FARADAY DEPTH LAW FOR ELECTROCHEMICAL C-V PROFILING OF n-TYPE GaN

1. Geometry and symbols

A flat n-type GaN layer touches an electrolyte over an area A. Depth x is measured into the crystal from the original surface, so x = 0 stays fixed while material is removed.

Wr: thickness dissolved so far
s = x − Wr: distance from the present surface
W: width of the depletion layer below the present surface
N(x): density of ionised donors at depth x
ε = εr ε₀: static permittivity along the surface normal
q: elementary charge, q > 0
F = N_A q: Faraday constant
M: molar mass of the formula unit GaN
ρ: mass density of the crystal
z: elementary charges passed per dissolved formula unit
I(t): etch current, positive when it dissolves GaN
V: reverse voltage, positive when it widens the depletion layer
C: differential capacitance of the depletion layer, C > 0

Result to be derived:

x = Wr + W,  Wr = [M/(z F ρ A)] ∫₀ᵗ I(t′) dt′,  W = εA/C.

The first part follows from a count of charge, the second from electrostatics.

2. Premises

P1. All charge counted as etch current goes into dissolution, with z charges per formula unit. No other electrode reaction contributes.

P2. The current density is uniform over A and the etched wall is vertical. The surface therefore stays flat and the removed volume is A Wr.

P3. Etching leaves the donors in the remaining crystal where they were. N(x) is positive and continuously differentiable.

P4. Etching and capacitance measurement alternate. During a C-V sweep the light and the etch current are off, so Wr is constant.

P5. Depletion approximation: the charge density is qN for 0 < s < W and zero for s > W. The field vanishes at s = W. Interface charge does not respond to the measuring signal.

P6. A change of V appears in full across the depletion layer. C has already been separated from series resistance and from the capacitance of the electrolyte side.

P7. The same area A serves for etching and for capacitance.

3. Charges per formula unit

Light creates electron-hole pairs. Holes reach the surface and take part in

2 GaN + 6 h⁺ → 2 Ga³⁺ + N₂.

Atom balance: two Ga and two N stand on each side. Charge balance: +6 stands on each side. Per formula unit this makes three holes, hence

z = 3.

The oxidation numbers give the same count. Ga is +3 before and after. N goes from −3 to 0 and gives up three electrons.

For each hole consumed, one electron leaves through the back contact. The external circuit therefore carries the charge zq per dissolved formula unit, which is the count used in P1.

4. Dissolved depth

Let the surface recede by dWr in the time dt.

Volume removed: A dWr.
Mass removed: ρ A dWr.
Amount removed: ρ A dWr/M.
Formula units removed: N_A ρ A dWr/M.

Each unit takes the charge zq. The charge passed is therefore

I dt = z q N_A ρ A dWr/M = z F ρ A dWr/M.   (1)

Solve for the etch velocity:

dWr/dt = M I/(z F ρ A).   (2)

M, z, ρ and A do not depend on time. Integrate from the start of etching, where Wr = 0:

Wr = M Q/(z F ρ A),  Q = ∫₀ᵗ I(t′) dt′.   (3)

Consequences:

- Wr depends on the current through its time integral. Two current courses with the same Q remove the same thickness.
- The pauses for C-V sweeps add nothing to Q, because the etch current is then off.
- Units: M/F has the unit kg/C. Division by ρA gives m/C, and multiplication by Q gives m.

5. Field and potential below the etched surface

Fix Wr. At distance s from the present surface the donor density is N(Wr + s). Gauss's law in one dimension reads

dE/ds = q N(Wr + s)/ε,  0 < s < W.

With E(W) = 0, integration from s to W gives

E(s) = −(q/ε) ∫ₛᵂ N(Wr + u) du.   (4)

The field points toward the surface, as it must between positive donors and negative charge on the electrolyte side.

Let ψ be the potential at s = W minus the potential at s = 0. Since E = −dφ/ds,

ψ = −∫₀ᵂ E ds = (q/ε) ∫₀ᵂ ds ∫ₛᵂ du N(Wr + u).

The region of integration is 0 < s < u < W. Exchange the order. For given u, the variable s runs from 0 to u and contributes a factor u:

ψ = (q/ε) ∫₀ᵂ u N(Wr + u) du.   (5)

By P6, dψ = dV at fixed Wr.

6. Capacitance gives the distance to the depletion edge

The donor charge in the layer is

Qd = qA ∫₀ᵂ N(Wr + u) du.

Raise V by dV at fixed Wr. The edge moves by dW. The upper limits of the integrals give

dQd = qA N(Wr + W) dW,   (6)
dV = (q/ε) W N(Wr + W) dW.   (7)

Divide (6) by (7). The positive factor q N(Wr + W) dW cancels:

C = dQd/dV = εA/W,  so  W = εA/C.   (8)

No form of N(x) was assumed beyond P3. Equation (8) therefore holds for a graded layer as well as for a uniform one.

7. The depth law

The added charge in (6) sits at the depletion edge, s = W. In the fixed coordinate this edge lies at x = Wr + s = Wr + W. Insert (3) and (8):

x = [M/(z F ρ A)] ∫₀ᵗ I dt′ + εA/C.   (9)

This is the depth to which a C-V reading belongs. The two terms come from different measurements: a charge integral for the removed part, a capacitance for the part still present.

Before etching, Wr = 0 and x = W. The first reading thus belongs to the depletion edge and not to the surface.

8. The density at this depth

Differentiate C = εA/W with respect to V at fixed Wr and use (7):

dC/dV = −(εA/W²) dW/dV = −(εA/W²) · ε/[q W N(x)] = −ε²A/[q W³ N(x)].

Replace W by εA/C, so that 1/W³ = C³/(ε³A³):

dC/dV = −C³/[q ε A² N(x)].

Solve for the density:

N(x) = −C³/[q ε A² (dC/dV)],  x = Wr + W.   (10)

With V counted as reverse voltage, dC/dV is negative and N is positive. Equations (9) and (10) give one point of the profile from three readings: Q, C and dC/dV.

9. Step in depth per step of etching

Now compare readings taken at one value of ψ while Wr grows. W may change from reading to reading, so dx need not equal dWr.

Differentiate (5) with respect to Wr at constant ψ and divide by q/ε:

0 = W N(x) dW/dWr + ∫₀ᵂ u N′(Wr + u) du.

Integrate by parts:

∫₀ᵂ u N′(Wr + u) du = W N(x) − ∫₀ᵂ N(Wr + u) du.

Define the mean density in the depletion layer,

N̄ = (1/W) ∫₀ᵂ N(Wr + u) du.

Then 0 = W N(x) (dW/dWr + 1) − W N̄. Since dx/dWr = 1 + dW/dWr,

dx/dWr = N̄/N(x).   (11)

Consequences:

- Uniform layer: N̄ = N(x), so dx = dWr.
- Density at the edge above the mean: x advances less than Wr, and W shrinks.
- Density at the edge below the mean: x advances more than Wr, and W grows.
- N > 0 makes the ratio positive. The profiled depth therefore increases with etching at constant ψ.

Example: N(x) = N₀ exp(−x/L) with L > 0. The mean is

N̄ = N(Wr) (L/W) [1 − exp(−W/L)],

and N(x) = N(Wr) exp(−W/L). Hence

dx/dWr = (L/W) [exp(W/L) − 1].

This exceeds 1 because exp(y) − 1 > y for y = W/L > 0.

With (2), a small charge δQ moves the profiled point to first order by

δx = [N̄/N(x)] · M δQ/(z F ρ A).

10. Checking z with a marker plane

Let the profile contain one recognisable plane, such as a single density maximum, at the fixed depth xm. A first sweep finds it at capacitance C₁. A further etch charge ΔQ is passed, with the plane still below the surface. A second sweep finds it at C₂.

The plane has not moved in the crystal, so the two depths agree:

Wr + εA/C₁ = Wr + M ΔQ/(z F ρ A) + εA/C₂.

Cancel Wr and solve for z:

z = M ΔQ/[F ρ ε A² (1/C₁ − 1/C₂)].   (12)

For ΔQ > 0 the plane lies closer to the surface in the second sweep. Thus W is smaller, C₂ > C₁, and the bracket is positive. Under P1 to P7 and the reaction of section 3, the result must be 3.

11. Effect of an area error

Keep Q, C and dC/dV as read and change the value of A used in the evaluation. In (9) the first term varies as 1/A and the second as A. To first order,

δx = (W − Wr) δA/A.   (13)

The two contributions have opposite signs and cancel to first order at Wr = W. For Wr > W, an area entered too large lowers the depth to first order.

In (10) the density varies as 1/A², so to first order

δN/N = −2 δA/A.

The cancellation in depth does not carry over to the density.

12. Numerical illustration: GaN, z = 3

Data.

- Temperature 300 K, surface normal along the c axis.
- εr = 10.4 parallel to c at 300 K (compiled value, Ioffe Institute).
- Atomic masses: Ga 69.723 amu, N 14.007 amu, hence M = 83.730 g/mol.
- Mass density: ρ = 6.1 g/cm³, an assumed parameter. The depths below are therefore those of a model GaN layer.
- Area: A = 0.1 cm².
- Etch current: I(t) = Is + Id exp(−t/τ), with Is = 0.1 mA, Id = 0.05 mA and τ = 60 s.
- Etch time: t = 600 s.
- C-V reading after etching: C = 6 nF. C falls with reverse voltage at a rate of 1.5 nF/V, so dC/dV is minus this value.

The currents, times and capacitance readings are made up for the exercise.

Step 1, charge. Integrate the current:

Q = Is t + Id τ [1 − exp(−t/τ)] = 0.0630 C.

Step 2, dissolved depth. The volume removed per unit charge is

M/(zFρ) = 4.74 × 10⁻⁵ cm³/C.

Multiply by Q and divide by A:

Wr = 299 nm.

The mean etch velocity is Wr/t = 0.498 nm/s.

Step 3, depletion width. From (8),

W = εA/C = 153 nm.

Step 4, profiled depth. From (9),

x = Wr + W = 452 nm.

Assigning the reading to Wr alone would place it too shallow by W.

Step 5, density. From (10),

N(x) = 9.76 × 10¹⁶ cm⁻³.

Step 6, area error. Here Wr > W. If the area entered is too large by 2 percent, (13) lowers the depth to first order by 2.91 nm.

Step 6 is illustrated by plotting Wr, W and their sum x against the area entered, with Q = 0.0630 C, C = 6 nF and the material data held fixed. Wr falls and W rises with A, so x passes through a flat minimum where the two are equal, at A = 0.140 cm². The area of the data, 0.1 cm², lies to the left of this minimum, where a slightly larger entered area gives a smaller depth.

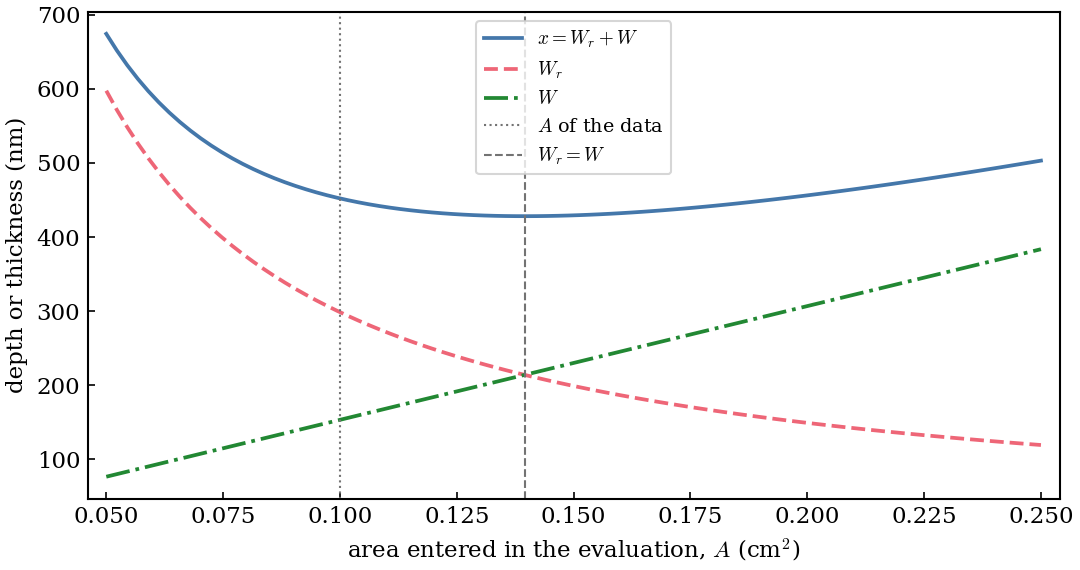

Result for the model layer: the C-V reading gives a donor density of 9.76 × 10¹⁶ cm⁻³ at a depth of 452 nm below the original surface.